# Notch of an open via stub: which length counts?

## Setup

I model an FR-4 board in which a signal enters a plated via at the top, runs down the barrel and leaves on an inner layer. Below that layer the barrel continues, unused, for $s$ = 1.2 mm and ends open. For the used part above the exit I assume a length $d$ = 0.8 mm, so the whole barrel has length $L=d+s$ = 2.0 mm.

The other model parameters are assumed too: effective permittivity $\varepsilon$ = 4 along the barrel, line impedance $Z_0$ = 50 Ω and stub impedance $Z_s$ = 40 Ω. All lines are lossless and carry a single mode, the impedances are real and positive, and the lower end is an ideal open without pad capacitance. Both ports are terminated in $Z_0$. I first take the used part to have impedance $Z_0$ as well, and release that premise further down.

Phasors vary as $e^{j\omega t}$ with $\omega=2\pi f$. The phase constant on the barrel is $\beta=2\pi f\sqrt{\varepsilon}/c$.

Two results serve both the wrong attempt and the mended one.

**Shunt on a matched line.** Let a wave of voltage amplitude $V_i$ arrive at a shunt admittance $Y$, and let $V$ be the voltage there. The reflected amplitude is $V-V_i$, so current balance reads

$$\frac{V_i-(V-V_i)}{Z_0}=\frac{V}{Z_0}+YV .$$

Hence, with the reference planes at the shunt,

$$S_{21}=\frac{V}{V_i}=\frac{2}{2+YZ_0}.$$

**Open line.** I measure $z$ upward from the open end and count current as positive toward that end. The line equations are $dV/dz=j\beta Z_s I$ and $dI/dz=j\beta V/Z_s$. With $I(0)=0$ they give

$$V(z)=V_o\cos\beta z,\qquad I(z)=\frac{jV_o}{Z_s}\sin\beta z .$$

An open line of length $\ell$ therefore presents $Y=I(\ell)/V(\ell)=j\tan(\beta\ell)/Z_s$.

## Attempt 1: WRONG, kept to locate the slip

*This attempt contains an error, and its answer is wrong.*

The via is a barrel with an open lower end, so I treat it as an open line shunting the route. Its length is the length of the via:

$$\ell=L .\qquad\text{(W)}$$

The shunt admittance becomes $Y=j\tan(\beta L)/Z_s$, and

$$|S_{21}|_{\text{wrong}}=\frac{1}{\sqrt{1+\left[\dfrac{Z_0\tan(\beta L)}{2Z_s}\right]^2}} .$$

The first zero is at $\beta L=\pi/2$:

$$f_{\text{wrong}}=\frac{c}{4L\sqrt{\varepsilon}} .$$

**Wrong answer:** the first notch is at 18.7 GHz.

## The symptom

The wrong formula contains $L$ but not $d$. It puts the notch at the same frequency whichever layer the signal leaves on.

I test this by moving the exit to the bottom of the barrel, with $L$ fixed. Then $d=L$ and $s=0$, and nothing hangs below the exit. What remains is a matched line from port to port, so $|S_{21}|=1$ at every frequency. The wrong formula still gives zero transmission at $f_{\text{wrong}}$. That is a contradiction.

The opposite limit, $d=0$, raises no objection: the signal leaves at the top, the whole barrel hangs below the junction, and $s=L$. So the fault lies in how the used part is treated.

## The faulty line

It is line (W), $\ell=L$. The standing wave $V_o\cos\beta z$ was derived for a line with no branch between its open end and the point where $Y$ is taken. The barrel has a branch at $z=s$, where the outgoing line draws the current $V(s)/Z_0$. Just below the junction the barrel current is $I(s)$; just above it, it is

$$I(s)+\frac{V(s)}{Z_0}.$$

The open-line solution therefore covers $0\le z\le s$. The part above the junction lies in series with the signal path and does not belong to the shunt. The mended line is

$$\ell=s .$$

## Mended derivation

Now I keep both parts of the barrel, each in its place. The used part is a through line of phase $\theta=\beta d$, and I give it a general impedance $Z_u$. The unused part is a shunt at its lower end with

$$Y=\frac{j\tan q}{Z_s},\qquad q=\beta s=\frac{2\pi f s\sqrt{\varepsilon}}{c}.$$

The chain matrix links input voltage and current to output voltage and current, with the output current flowing out of the second port:

$$\begin{pmatrix}A&B\\C&D\end{pmatrix}=\begin{pmatrix}\cos\theta&jZ_u\sin\theta\\ jZ_u^{-1}\sin\theta&\cos\theta\end{pmatrix}\begin{pmatrix}1&0\\Y&1\end{pmatrix}.$$

At the input $2V_i=V_1+Z_0I_1$, and at the output $V_2=Z_0I_2$. Hence $S_{21}=V_2/V_i=2/\Delta$, with $\Delta=A+B/Z_0+CZ_0+D$. Multiplying out,

$$\Delta=2\cos\theta+j\left(\frac{Z_u}{Z_0}+\frac{Z_0}{Z_u}\right)\sin\theta+Y\left(Z_0\cos\theta+jZ_u\sin\theta\right).$$

**Matched used part.** For $Z_u=Z_0$ this collapses to $\Delta=e^{j\theta}(2+YZ_0)$. The used part contributes a phase factor $e^{-j\theta}$ to $S_{21}$ and leaves its magnitude alone:

$$|S_{21}|=\frac{1}{\sqrt{1+\left[\dfrac{Z_0\tan q}{2Z_s}\right]^2}} .$$

For $s\to0$ this tends to 1 at any fixed frequency, so the symptom is gone.

**Mismatched used part.** The factor multiplying $Y$ has squared magnitude $Z_0^2\cos^2\theta+Z_u^2\sin^2\theta$, which is positive for every $\theta$. So $S_{21}$ goes to zero when $|Y|\to\infty$. For finite $Y$, $\Delta$ is finite and $S_{21}$ is not zero. The mismatch changes the shape of the transmission curve but does not move its zeros.

In both cases the zeros are the poles of $\tan q$. The lowest is $q=\pi/2$, which gives

$$\boxed{f_{\text{notch}}=\frac{c}{4s\sqrt{\varepsilon}}}$$

For the model board the first notch is at 31.2 GHz. There the stub is a quarter wavelength long, and its open end appears at the junction as a short circuit.

The plot below shows $|S_{21}|$ against frequency from the mended and the wrong formula, for a matched used part with $s$ = 1.2 mm, $d$ = 0.8 mm, $\varepsilon$ = 4, $Z_0$ = 50 Ω and $Z_s$ = 40 Ω. The wrong curve reaches zero at 18.7 GHz, where the mended one still transmits well, and it has recovered almost fully by the true notch at 31.2 GHz.

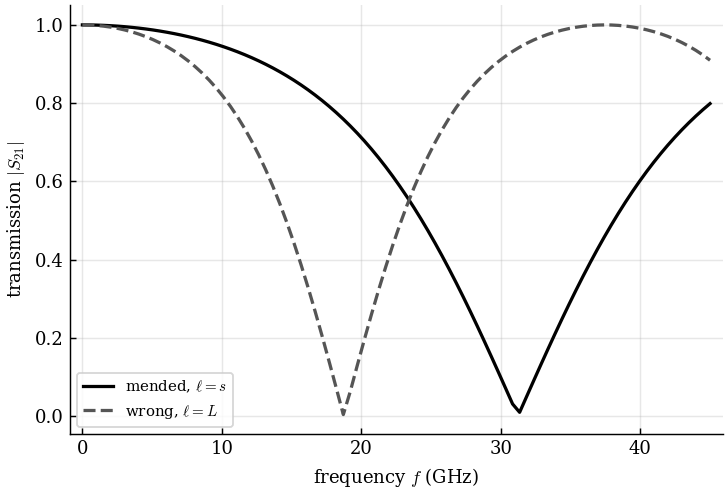

## Size of the error

Dividing the two notch formulas gives

$$\frac{f_{\text{wrong}}}{f_{\text{notch}}}=\frac{s}{L},\qquad \frac{f_{\text{wrong}}-f_{\text{notch}}}{f_{\text{notch}}}=-\frac{d}{L}.$$

The relative error is minus the used fraction of the barrel. Neither $\varepsilon$ nor the impedances enter it. For the 1.2 mm stub under the assumed 0.8 mm of used barrel:

- The wrong notch is too low by 12.5 GHz, or 40 percent.
- At 18.7 GHz the slip predicts zero transmission. The mended formula, with the used part matched, gives $|S_{21}|$ = 0.758, or −2.41 dB.
- At 31.2 GHz the transmission is zero. The wrong formula gives $|S_{21}|$ = 0.941 there.

The slip also spoils the inverse problem. If I take the notch frequency of this model and solve for the permittivity with $L$ in place of $s$, I get

$$\varepsilon_{\text{wrong}}=\left(\frac{c}{4Lf_{\text{notch}}}\right)^2=\varepsilon\left(\frac{s}{L}\right)^2,$$

which is 1.44 instead of the 4 I put in. The length ratio enters squared, so the relative error is larger here than in the frequency: 64 percent too low.